Dear colleague,

Longer shots save settling time, but under a Coulomb current limit they also lower the current density you may use. The six problems below find the shot length at which these two effects balance, and the last one applies it to your mask writer.

My conventions are these. The dose $D$ is the charge per unit area, taken positive, and $J$ is the current density at the mask. Every shot is preceded by a settling time $t_s$ with the beam blanked. The write time $T$ counts settling and exposure alone. The lines have total length $S$ and width $w$, and every point of them receives the dose $D$ once.

\textbf{Problem 1. From blur to exposure time.} Assume that Coulomb repulsion blurs a shot of current $I$ by $b=\kappa I$, with $\kappa$ independent of the shot's shape and size. The blur may not exceed $b_{\max}$. You calibrate the column with a full square shot of side $a$, set $J$ so that this square just meets the limit, and keep that $J$ for the whole job. Find $J$, the exposure time $t_e$, and the blur of a line shot of length $a$ and width $w\le a$.

\textit{Solution.} The largest permitted current is $I_{\max}=b_{\max}/\kappa$. The full square has area $a^2$, so
\begin{equation}
J=\frac{I_{\max}}{a^2}.
\label{eq:J}
\end{equation}
The dose is $D=Jt_e$, which gives
\begin{equation}
t_e=\frac{D}{J}=\frac{D a^2}{I_{\max}}.
\label{eq:te}
\end{equation}
This time does not depend on $w$, because a narrower shot collects less charge over a smaller area. The line shot carries the current $Jaw=I_{\max}w/a$. Its blur is $b_{\max}w/a$, which respects the limit because $w\le a$.

\textbf{Problem 2. The write time.} Cut the lines into shots of length $a\ge w$. Treat the number of shots $S/a$ as a continuous variable for now; Problem 5 accounts for the line ends. Find $T(a)$.

\textit{Solution.} Each of the $S/a$ shots takes $t_s+t_e$. With \eqref{eq:te},
\begin{equation}
T(a)=\frac{S}{a}\left(t_s+\frac{D a^2}{I_{\max}}\right)
=S\left(\frac{t_s}{a}+\frac{D a}{I_{\max}}\right).
\label{eq:T}
\end{equation}
The first term is the total settling time, which falls as $1/a$. The second is the total exposure time, which grows in proportion to $a$.

\textbf{Problem 3. The minimum.} Find the length $a_*$ that minimises \eqref{eq:T} over all $a>0$, the minimum itself, and the cost of choosing $a=ra_*$ instead.

\textit{Solution.} Complete the square:
\begin{equation}
T(a)=2S\sqrt{\frac{D t_s}{I_{\max}}}
+S\left(\sqrt{\frac{t_s}{a}}-\sqrt{\frac{D a}{I_{\max}}}\right)^2 .
\label{eq:square}
\end{equation}
The last term is never negative, and it vanishes when $t_s/a=Da/I_{\max}$. Hence
\begin{equation}
a_*=\sqrt{\frac{t_s I_{\max}}{D}},\qquad
T_{\min}=2S\sqrt{\frac{D t_s}{I_{\max}}}.
\label{eq:opt}
\end{equation}
Putting $a_*$ into \eqref{eq:te} gives $t_e=t_s$: at the optimum, each shot is exposed for as long as it settles. Putting $a=ra_*$ into \eqref{eq:T} gives
\begin{equation}
\frac{T(ra_*)}{T_{\min}}=\frac12\left(r+\frac1r\right).
\label{eq:detune}
\end{equation}
A shot length wrong by a factor of 2, in either direction, therefore multiplies the write time by $5/4$.

\textbf{Problem 4. The role of the square, and wide lines.} (a) Suppose you could reset the density so that each line shot, rather than the full square, carries $I_{\max}$. Does an optimum length survive? (b) Return to the fixed density \eqref{eq:J}. If $a<w$, the line must be cut across its width as well, into $m=\lceil w/a\rceil$ equal rows. Which $a$ is best when all $a>0$ are allowed?

\textit{Solution.} (a) The density is now $I_{\max}/(aw)$ and the exposure time is $Daw/I_{\max}$, so
\begin{equation}
T_{\text{reset}}(a)=\frac{S t_s}{a}+\frac{S w D}{I_{\max}} .
\label{eq:reset}
\end{equation}
This falls for every increase of $a$, and no interior minimum exists. The optimum in \eqref{eq:opt} thus rests on the density being fixed by the full square.

(b) For $a<w$ there are $m\ge2$ rows, and the write time is $m$ times the expression \eqref{eq:T}. Since $ma\ge w$ and $m/a>1/w$,
\begin{equation}
mS\left(\frac{t_s}{a}+\frac{D a}{I_{\max}}\right)
> S\left(\frac{t_s}{w}+\frac{D w}{I_{\max}}\right)=T(w).
\label{eq:rows}
\end{equation}
Every $a<w$ therefore loses to $a=w$. For $a\ge w$ there is one row, and
\begin{equation}
\frac{dT}{da}=S\left(\frac{D}{I_{\max}}-\frac{t_s}{a^2}\right)
\label{eq:slope}
\end{equation}
is negative below $a_*$ and positive above it. The best length is therefore
\begin{equation}
a_{\text{best}}=\max(a_*,w).
\label{eq:best}
\end{equation}
The minimum in \eqref{eq:opt} is reached if $a_*\ge w$. Otherwise the least write time is $T(w)$.

\textbf{Problem 5. Line ends.} The length $S$ consists of $n$ separate lines, and the last shot of each may be shorter than $a$. Let $a_*\ge w$. How far can the true write time at $a_*$ lie above $T_{\min}$?

\textit{Solution.} A line of length $L_i$ needs $\lceil L_i/a_*\rceil$ shots, which is less than $L_i/a_*+1$. A shortened shot still takes $t_s+t_e=2t_s$, because the density is unchanged. The $n$ lines together thus add less than $2nt_s$, and with \eqref{eq:opt}
\begin{equation}
0\le\frac{T_{\text{true}}(a_*)-T_{\min}}{T_{\min}}
<\frac{2nt_s}{T_{\min}}=\frac{n a_*}{S}.
\label{eq:ends}
\end{equation}
The bound is the shot length divided by the mean line length.

\textbf{Problem 6. Your mask writer.} The column runs at 50 kV and the resist needs 100 $\mu$C/cm$^2$. The pattern is a square field of side 10 cm, filled with parallel lines of width 100 nm at a pitch of 200 nm, each running the full side. The Coulomb blur budget is 6 nm. For the model column I assume $\kappa=$ 8 nm/$\mu$A at this voltage and a settling time of 100 ns. Find the best shot length, the density and the write time. Then find (a) the write time if the column is calibrated with a square of side 500 nm instead, and (b) the best shot length for lines of width 400 nm.

\textit{Solution.} The current limit is $I_{\max}=b_{\max}/\kappa=$ 0.750 $\mu$A. The field holds 5.00 × 10⁵ lines, with total length $S=$ 50 km. Equation \eqref{eq:opt} gives
\begin{equation}
a_*=\sqrt{\frac{t_s I_{\max}}{D}},
\label{eq:app}
\end{equation}
which is 274 nm. This exceeds the line width, so the condition $a_*\ge w$ holds. The density from \eqref{eq:J} is 1000 A/cm$^2$, and a line shot carries 0.274 $\mu$A.

The pattern takes 1.83 × 10¹¹ shots. Each lasts 200 ns, half of it settling and half exposure. The write time is
\begin{equation}
T_{\min}=2S\sqrt{\frac{D t_s}{I_{\max}}},
\label{eq:appT}
\end{equation}
which is 3.65 × 10⁴ s, or 10.1 hours. By \eqref{eq:ends}, the line ends raise it by a fraction below 2.7 × 10⁻⁶.

(a) The square of side 500 nm has $r=$ 1.83. Equation \eqref{eq:detune} multiplies the write time by 1.19, which makes it 12.0 hours. The longer shots reduce the total settling time, but the lower density costs more than that saving.

The falling settling time and the rising exposure time cross at $a_*=$ 274 nm, directly below the minimum of the write time. The curves show these three times for your whole pattern against the shot length $a$, with the density set to $I_{\max}/a^2$ at each length and with $D=$ 100 $\mu$C/cm$^2$, $I_{\max}=$ 0.750 $\mu$A and $t_s=$ 100 ns held fixed.

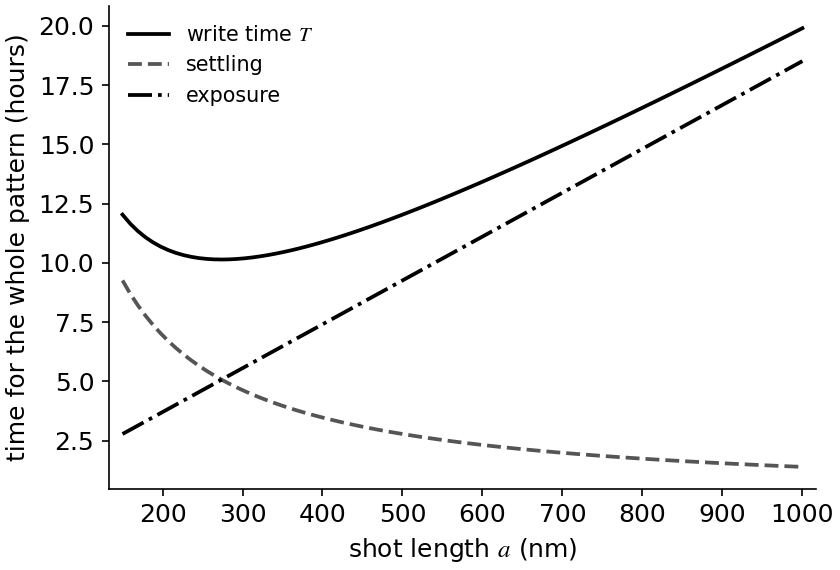

(b) Lines of width 400 nm are wider than $a_*$, so \eqref{eq:best} sets the shot length equal to the line width. The write time per unit length is then 0.783 s/m. Keeping the square of side $a_*$ would require 2 rows of shots and 1.46 s/m.

These times belong to the model column, since they rest on the assumed $\kappa$ and $t_s$. The scaling follows from \eqref{eq:opt} as long as $a_*\ge w$: a resist needing four times the dose halves the best shot length and doubles the write time, while a fourfold current limit doubles the shot length and halves the write time.